# How wire capacitance responds when the pitch is halved

Copper lines in a SiCOH film are redrawn from a pitch of 100 nm to a pitch of 50 nm. What happens to the capacitance per unit length, to the capacitance of a whole wire and to its delay? And what changes if one dimension, or the film, does not follow the shrink?

One result answers the first question and turns the others into simpler ones:

> If all cross-section dimensions of a long wire system shrink by the same factor at fixed permittivities, every capacitance per unit length is unchanged. If the wire length shrinks by that factor too, the total capacitance shrinks by the same factor.

## The model

The lines form a periodic array of rectangles midway between two grounded planes.

| Symbol | Meaning | Value at the starting pitch |
|---|---|---|
| $w$ | line width, assumed to be half the pitch | 50 nm |
| $s$ | space between neighbouring lines | 50 nm |
| $h$ | line height, assumed | 100 nm |
| $t$ | gap from a line to each plane, assumed | 50 nm |
| $\varepsilon_r$ | relative permittivity of the film, assumed | 3.0 |

Copper enters as an equipotential, SiCOH as a uniform, linear, isotropic film without space charge. The numbers below are therefore results of this model.

**Conventions.** A prime means "per unit length". $C'_{ij}$ is the charge per length on conductor $i$ when conductor $j$ is at unit potential and all others are at zero. Plain $C'$ is the diagonal element of one line: that line is at potential $V$, while all other lines and both planes are grounded. A long wire of length $L$ has the same cross-sectional field along its whole length, so its total capacitance is $C = C'L$. The shrink factor is $\lambda$, here $1/2$.

## Why the capacitance per length does not change

Let $\phi(\mathbf r)$ be the finite-energy potential in the original cross-section. It satisfies

$$\nabla\cdot(\varepsilon\nabla\phi)=0$$

with given values on the conductors. In the shrunken cross-section each material boundary moves from $\mathbf r$ to $\lambda\mathbf r$, so $\varepsilon_\lambda(\mathbf r)=\varepsilon(\mathbf r/\lambda)$. The function

$$\phi_\lambda(\mathbf r)=\phi(\mathbf r/\lambda)$$

has the right values on the shrunken conductors. It also satisfies the field equation, because both derivatives give a common factor $1/\lambda^2$. The finite-energy solution is unique, so $\phi_\lambda$ is the new potential.

The charge per length on conductor $i$ is an integral around its outline, with the normal $n$ pointing out of the metal:

$$q'_i=-\oint_i \varepsilon\,\frac{\partial\phi}{\partial n}\,dl .$$

The field grows by $1/\lambda$ and the outline shrinks by $\lambda$. The product is unchanged, and with it every $C'_{ij}$.

The energy gives the same answer. For one line at $V$ and the rest grounded,

$$\tfrac12 C'V^2=\tfrac12\int\varepsilon\,|\nabla\phi|^2\,dA .$$

The squared field grows by $1/\lambda^2$ and the area shrinks by $\lambda^2$.

**A rule for incomplete shrinks.** Suppose that everything shrinks by $\lambda$ except one dimension. Enlarge the new cross-section by $1/\lambda$, which leaves $C'$ unchanged. All dimensions are then back at their old values, except the one that was kept, which is now larger by $1/\lambda$. For the height this reads

$$C'(\lambda w,\lambda s,\lambda t,h)=C'(w,s,t,h/\lambda).$$

So "all halved, height kept" has the same $C'$ as "nothing halved, height doubled".

## Limits for the starting value

To turn the rule into sizes, we need limits on $C'$. In a uniform film, $C'=\varepsilon_0\varepsilon_r G$, where $G$ is a pure number that depends on the ratios of the dimensions. By Dirichlet's principle, $G$ is the minimum of $\int|\nabla\phi|^2dA/V^2$ over continuous potentials that have the prescribed conductor values.

**Lower limit.** Keep just the regions between facing surfaces. Along a straight path of length $s$ from potential $V$ to zero, the Cauchy–Schwarz inequality gives $\int(\partial_x\phi)^2dx\ge V^2/s$. Two side walls of height $h$ and two faces of width $w$ then give

$$G\ge G_{\rm lo}=\frac{2h}{s}+\frac{2w}{t}.$$

**Upper limit.** Any admissible trial potential gives an upper limit. Let it fall linearly between facing surfaces. In each of the four corner regions take $\phi=V(1-X/s)(1-Y/t)$, where $X$ and $Y$ are the horizontal and vertical distances from the corner of the line. Elsewhere take zero. The pieces join continuously. Each corner adds

$$\int_0^s\!\!\int_0^t\left[\frac{(1-Y/t)^2}{s^2}+\frac{(1-X/s)^2}{t^2}\right]dY\,dX=\frac13\left(\frac ts+\frac st\right),$$

so that

$$G\le G_{\rm hi}=G_{\rm lo}+\frac43\left(\frac ts+\frac st\right).$$

For the starting cross-section $G$ lies between 6 and 8.67, and $C'$ between 159 and 230 pF/m.

## Change 1: the whole cross-section is halved

**Reasoning.** Neighbours come closer, which raises the field. The facing surfaces become smaller by the same factor. The two effects cancel, so $C'$ does not respond.

**Calculation.** Both limits contain ratios of lengths alone. At the 50 nm pitch they are again 159 and 230 pF/m. The result says more than that: the value between the limits is itself unchanged.

The total capacitance depends on what happens to the length. Take a wire of 100 µm at the starting pitch:

- Length kept: $C$ stays the same, between 15.9 and 23.0 fF.
- Length halved as well: $C$ is halved, to between 7.97 and 11.5 fF.

## Change 2: the film is replaced during the shrink

**Reasoning.** The shrink contributes a factor of 1. In a uniform film, $C'$ is proportional to $\varepsilon_r$. A lower permittivity therefore lowers $C'$ in the same proportion, at either pitch.

**Calculation.** For a new film with an assumed relative permittivity of 2.5, the factor is 0.833. This is a fall of 16.7 percent, and all of it comes from the film.

## Change 3: the line height is kept

Width, space and plane gap are halved, but the lines remain 100 nm high.

**Reasoning.** By the rule, this equals doubling the height at the old pitch. Taller side walls face each other over a larger area, so $C'$ rises. It should less than double, since the field above and below the line does not gain from the extra height.

**Calculation.** Two constructions turn this into limits. Write $G(h)$ for the old cross-section and $G(2h)$ for the one with doubled height.

*At least this much.* Take the true potential for height $2h$. It is symmetric about the horizontal midplane. Remove the middle strip of height $h$ and complete the remaining upper part by its mirror image. The result is continuous and is an admissible potential for height $h$, so its energy is no less than the minimum. The removed strip held at least the facing-wall energy of two spaces, which corresponds to $2h/s$. Hence

$$G(2h)\ge G(h)+\frac{2h}{s}.$$

*At most this much.* Take the true potential for height $h$. Let $G_{\rm in}$ be the part of $G(h)$ that comes from levels within the line height. Somewhere among these levels is one where $\int(\partial_x\phi)^2dx/V^2$ is no larger than its mean, which is at most $G_{\rm in}/h$. Cut the cross-section there and insert a strip of height $h$ in which the potential repeats that level's profile. The strip adds at most $G_{\rm in}$. The field directly above and below the line contributes at least $2w/t$, so $G_{\rm in}\le G(h)-2w/t$ and

$$G(2h)\le 2G(h)-\frac{2w}{t}.$$

Divide both inequalities by $G(h)$ and use $G(h)\le G_{\rm hi}$:

$$1+\frac{2h/s}{G_{\rm hi}}\;\le\;\frac{C'_{\rm new}}{C'_{\rm old}}\;\le\;2-\frac{2w/t}{G_{\rm hi}} .$$

The factor lies between 1.46 and 1.77. The sign is as predicted, and the size stays below a doubling.

**Can the film undo it?** To restore the old $C'$, the relative permittivity must be divided by this factor. The required value lies between 1.70 and 2.05, instead of 3.0.

## Change 4: the gap to the planes is kept

Width, space and height are halved, but the planes stay 50 nm away from the lines.

**Reasoning.** By the rule, this equals moving both planes outward at the old pitch until the gap has doubled. The old potential, continued by zero into the added film, is admissible in the larger region and has the old energy. The new minimum can therefore not be higher.

It is in fact lower. If the continued potential were the minimiser, it would be harmonic throughout the connected film and zero on an open patch. It would then be zero everywhere in the film, which contradicts the value $V$ on the line. So $C'$ falls.

**Calculation.** The lower limit with doubled gap is $2h/s+w/t$. Divided by the old upper limit, it gives

$$\frac{2h/s+w/t}{G_{\rm hi}}\le\frac{C'_{\rm new}}{C'_{\rm old}}<1 .$$

The factor lies between 0.577 and 1, so the fall is at most 42.3 percent.

Changes 3 and 4 have opposite signs, although in both of them one length "failed to shrink". The sign follows from asking what an increase of that length does at the old pitch.

## Change 5: an air gap keeps its width

Now start from a different structure. Each space contains a vertical air slot in its middle, as high as the lines, with an assumed width $g$ of 10 nm and relative permittivity 1. The rest of the cross-section is halved, while the slot keeps its width.

**Reasoning.** By the rule, the new structure equals the old one with a slot twice as wide. Film has been replaced by air, so the permittivity is lower in some places and higher in none. Insert the old potential into the new energy integral. The old potential is not constant on any open patch of film, because it would then be constant throughout the connected film, which touches both the line at $V$ and grounded metal. The integral therefore falls, and the new minimum lies no higher than this reduced value. So $C'$ falls.

If the slot had been halved with the rest, $C'$ would not have changed.

**Calculation.** For the size, consider the contribution of the two side walls with a horizontal field between them. The displacement field is then the same in film and air, and the voltage drops add:

$$C'_{\rm side}=\frac{2\varepsilon_0 h}{(s-g)/\varepsilon_r+g}.$$

| Pitch | Slot width | $C'_{\rm side}$ |
|---|---|---|
| 100 nm | 10 nm | 75.9 pF/m |
| 50 nm | 10 nm | 59.0 pF/m |
| 50 nm | 5 nm | 75.9 pF/m |

In this side-wall model, keeping the slot width gives a factor of 0.778. The last row confirms the null response of a complete shrink.

How does the side-wall contribution respond at pitches between the two in the table? The plot shows $C'_{\rm side}$ for a film with $\varepsilon_r$ = 3.0 and a slot that is 10 nm wide at the starting pitch of 100 nm, while the line height and the space shrink with the pitch. If the slot shrinks too, the curve is flat; if it keeps its width, $C'_{\rm side}$ falls, and more steeply the smaller the pitch becomes.

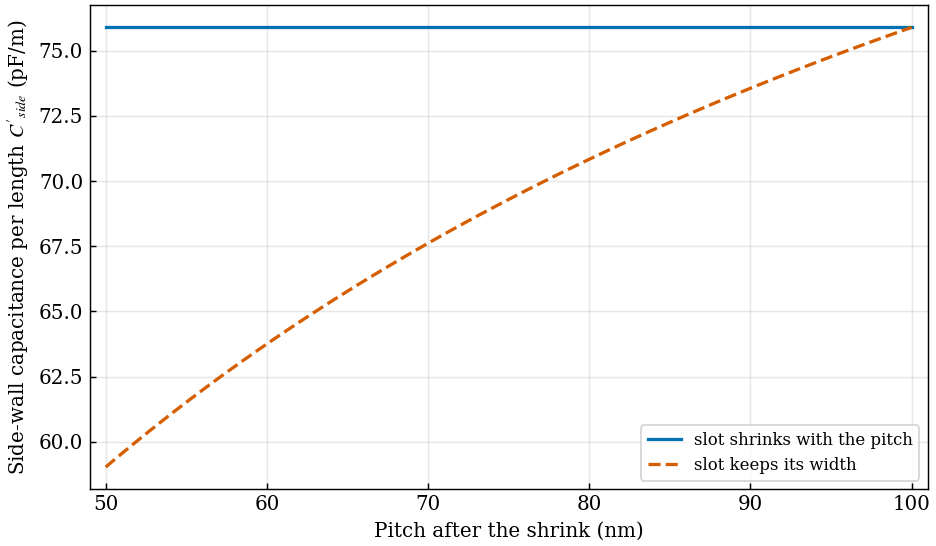

## What the delay does

An unchanged $C'$ does not mean an unchanged delay. Let the resistivity $\rho$ be the same at both pitches, with uniform current over the line's cross-section, so that $R'=\rho/(wh)$. Define the delay $\tau$ of a line driven by an ideal source as the sum over all its elements of capacitance times upstream resistance (the Elmore delay at the far end):

$$\tau=\int_0^L R'x\,C'\,dx=\tfrac12R'C'L^2 .$$

**Reasoning.** Halving width and height multiplies $R'$ by 4, while $C'$ stays. At fixed length the delay therefore grows by a factor of 4. If the length is halved too, $L^2$ falls by a factor of 4, and the delay is unchanged.

Keeping the height is a trade. $R'$ then merely doubles, but $C'$ rises by the factor found in Change 3. Since that factor is below 2, the product remains below 4. At equal wire length, the taller line has the shorter delay of the two, despite its larger capacitance.

**Calculation.** All factors compare the new pitch with the old one:

| Change | $C'$ | $R'$ | $\tau$, length kept |
|---|---|---|---|
| 1: all halved | 1 | 4 | 4 |
| 2: all halved, new film | 0.833 | 4 | 3.33 |
| 3: height kept | 1.46 to 1.77 | 2 | 2.92 to 3.54 |
| 4: plane gap kept | 0.577 to 1 | 4 | 2.31 to 4 |

For a wire of halved length, divide the last column by 4.

## Working a new case

1. List every length in the cross-section, including layers and slots.
2. If all of them shrink by $\lambda$ and the permittivities stay, $C'$ stays.
3. If one length is kept, return to the old pitch and enlarge that length by $1/\lambda$. Determine the sign there.
4. Multiply by the permittivity ratio if a uniform film is replaced.
5. Bring in the wire length last: $C=C'L$ and $\tau=R'C'L^2/2$.